# Stability of matter: keep the nuclear repulsion

Hartree atomic units are used. $N$ nonrelativistic electrons with $q$ spin states move among fixed point nuclei of charge $Z_j>0$ at $R_j$. Write $H=H_{\rm el}+U$, where

$$H_{\rm el}=\sum_i\Big[-\tfrac12\Delta_i-V(x_i)\Big]+\sum_{i<k}\frac1{|x_i-x_k|},\quad V(x)=\sum_j\frac{Z_j}{|x-R_j|},\quad U=\sum_{j<k}\frac{Z_jZ_k}{|R_j-R_k|}.$$

$E$ and $E_{\rm el}$ are the lowest energies of $H$ and $H_{\rm el}$, $\rho$ is the electron density, $T$ the kinetic energy, $D(f,g)=\frac12\iint f(x)g(y)/|x-y|\,dx\,dy$, and $S=\sum_jZ_j^{7/3}$.

## Wrong attempt: do not use

With positive constants $\kappa$ and $c$, fixed below, and $0<b<\kappa$:

1. $T\ge\kappa\int\rho^{5/3}$.
2. $\big\langle\sum_{i<k}|x_i-x_k|^{-1}\big\rangle\ge D(\rho,\rho)-b\int\rho^{5/3}-cN/b$.
3. "$U$ does not act on the electrons, so drop it. No-binding then gives $(\kappa-b)\int\rho^{5/3}-\int V\rho+D(\rho,\rho)\ge-cS/(\kappa-b)$."
4. Optimising $b$ gives the **wrong answer**: $E_{\rm el}\ge-B$ for all nuclear positions, with $B=\frac c\kappa(\sqrt N+\sqrt S)^2$.

## Symptom

Put $M$ nuclei of charge $Z$ at one point, with $q=2$ and $N=MZ=\zeta$. Fill the hydrogenic shells $1,\dots,\nu$ of charge $\zeta$ with $n_\nu=\nu(\nu+1)(2\nu+1)/3\le N$ electrons, and move the others to infinity at zero energy.

- Kinetic energy plus attraction is $-\nu\zeta^2$.
- Exchange lowers the repulsion, so the repulsion is at most $D(\rho,\rho)$. For this spherical density, Newton's theorem gives $D(\rho,\rho)\le\frac{n_\nu}2\int\rho/|x|=n_\nu\nu\zeta$.

Hence $E_{\rm el}\le-\nu\zeta(\zeta-n_\nu)$. At fixed $\nu$ this falls as $-M^2$, while $-B$ falls as $-M$. The claim fails for large $M$.

## Faulty line

Line 3. Teller's no-binding theorem concerns the Thomas–Fermi energy **including** $U$. Without $U$, coincident nuclei act as one atom of charge $MZ$, whose minimum scales as $(MZ)^{7/3}$, not $MZ^{7/3}$.

## Mended derivation

**Kinetic energy.** The Lieb–Thirring theorem bounds the negative eigenvalues $e_k$ of $-\Delta-v$ in three dimensions, for $v\ge0$ in $L^{5/2}$: $\sum_k|e_k|\le L\int v^{5/2}$ with $L=4/(15\pi)$. Take $v=2s\rho^{2/3}$. By the Pauli principle each orbital holds at most $q$ electrons, so

$$T-s\int\rho^{5/3}\ge-\tfrac q2L(2s)^{5/2}\int\rho^{5/3}.$$

The best $s$ satisfies $(2s)^{3/2}=2/(5qL)$. This proves line 1 with

$$\kappa=Kq^{-2/3},\qquad K=\tfrac3{10}\Big(\tfrac{3\pi}2\Big)^{2/3}.$$

**One Thomas–Fermi atom.** Let $\sigma$ be a charge $Z$ spread evenly on a sphere of radius $r_0$. Since $D(\rho-\sigma,\rho-\sigma)\ge0$, we have $D(\rho,\rho)\ge2D(\rho,\sigma)-Z^2/(2r_0)$. The remaining attraction is $w=Z(1/r-1/r_0)$ inside the sphere and zero outside. Minimising $a\rho^{5/3}-w\rho$ pointwise gives $-\frac25(3/5a)^{3/2}w^{5/2}$, and $\int w^{5/2}=\frac{5\pi^2}4Z^{5/2}r_0^{1/2}$. Thus

$$a\int\rho^{5/3}-\int\frac{Z\rho}{|x|}+D(\rho,\rho)\ge-\frac{\pi^2}2\Big(\frac3{5a}\Big)^{3/2}Z^{5/2}r_0^{1/2}-\frac{Z^2}{2r_0}.$$

The best $r_0$ turns the right side into $-cZ^{7/3}/a$, with $c=\frac9{10}(\pi^2/2)^{2/3}$.

**No-binding.** For $a>0$ and distinct nuclei, Teller's theorem now gives

$$a\int\rho^{5/3}-\int V\rho+D(\rho,\rho)+U\ge-\frac ca\,S.$$

Use it twice:

- Treat the electron positions as $N$ unit "nuclei", with $a=b$. Averaging over the electron state turns the attraction into $2D(\rho,\rho)$, which proves line 2.
- Use the real nuclei, with $a=\kappa-b$ and $U$ kept. This replaces line 3.

The sum $S/(\kappa-b)+N/b$ is smallest at $b=\kappa\sqrt N/(\sqrt N+\sqrt S)$, so

$$\boxed{E\ge-\frac c\kappa\big(\sqrt N+\sqrt S\big)^2\ge-\frac{2c}\kappa\Big(N+\sum_jZ_j^{7/3}\Big)}$$

The bound holds for $E$, not for $E_{\rm el}$.

**Without Pauli exclusion.** A state of $N$ spinless bosons times an antisymmetric function of $N$ spin values is a fermion state with $q=N$. Then $\kappa=KN^{-2/3}$, and for bounded $Z_j$ and $M\propto N$ the floor becomes $-CN^{5/3}$. For mobile bosons, $N/2$ of each charge $\pm1$, the theorems of Dyson and of Conlon, Lieb and Yau give the power $-N^{7/5}$.

## Size of the error for bismuth

Take $Z=$ 83, $q=2$ and $M=$ 10 coincident nuclei, with $N=MZ$ and $\nu=$ 6.

| Quantity | Value / $E_{\rm h}$ |
|---|---|
| Claimed floor $-B$ | −1.63 × 10⁶ |
| Proven upper bound on $E_{\rm el}$ | −3.23 × 10⁶ |
| Error of the floor, at least | 1.59 × 10⁶ |

The true $E_{\rm el}$ is thus at least 1.97 times as deep as the wrong answer allows.

From how many coincident bismuth nuclei on does the shell bound refute the claimed floor? The plot shows both energies against $M$, with $Z=$ 83, $q=2$, $N=MZ$ and $\nu=$ 6 held fixed. The upper bound on $E_{\rm el}$ falls below the straight line $-B$ near $M=$ 6.1, so the contradiction is proven from 7 nuclei on, and it widens as more are added.

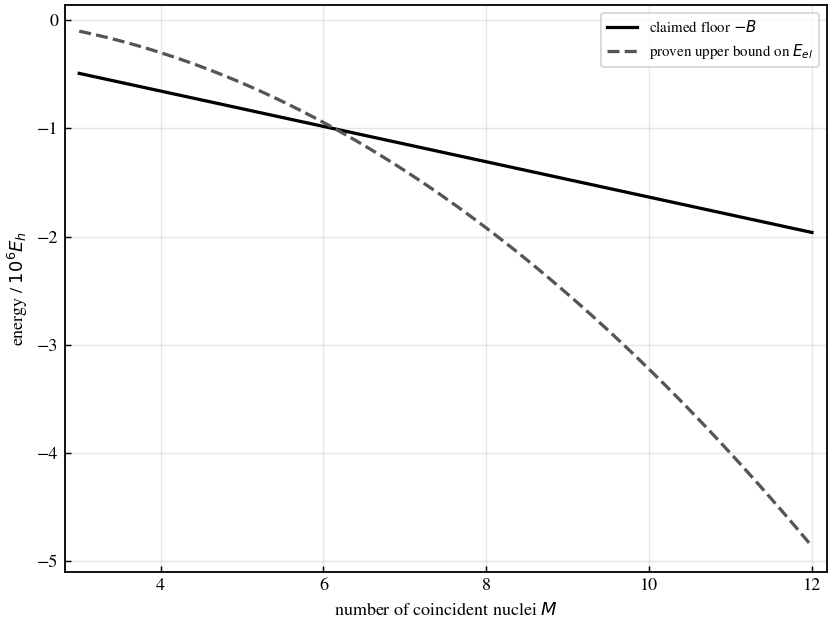

In the solid, two nuclei one hexagonal lattice constant apart, 4.533 Å (compiled value, Cucka–Barrett, listed by Arnaud 2016), contribute 804 $E_{\rm h}$ to the dropped $U$.

For one atom $U=0$. The boxed bound and the shell bound with $\nu=$ 3 place the model's bismuth energy between −5.44 and −0.456 times $Z^{7/3}E_{\rm h}$.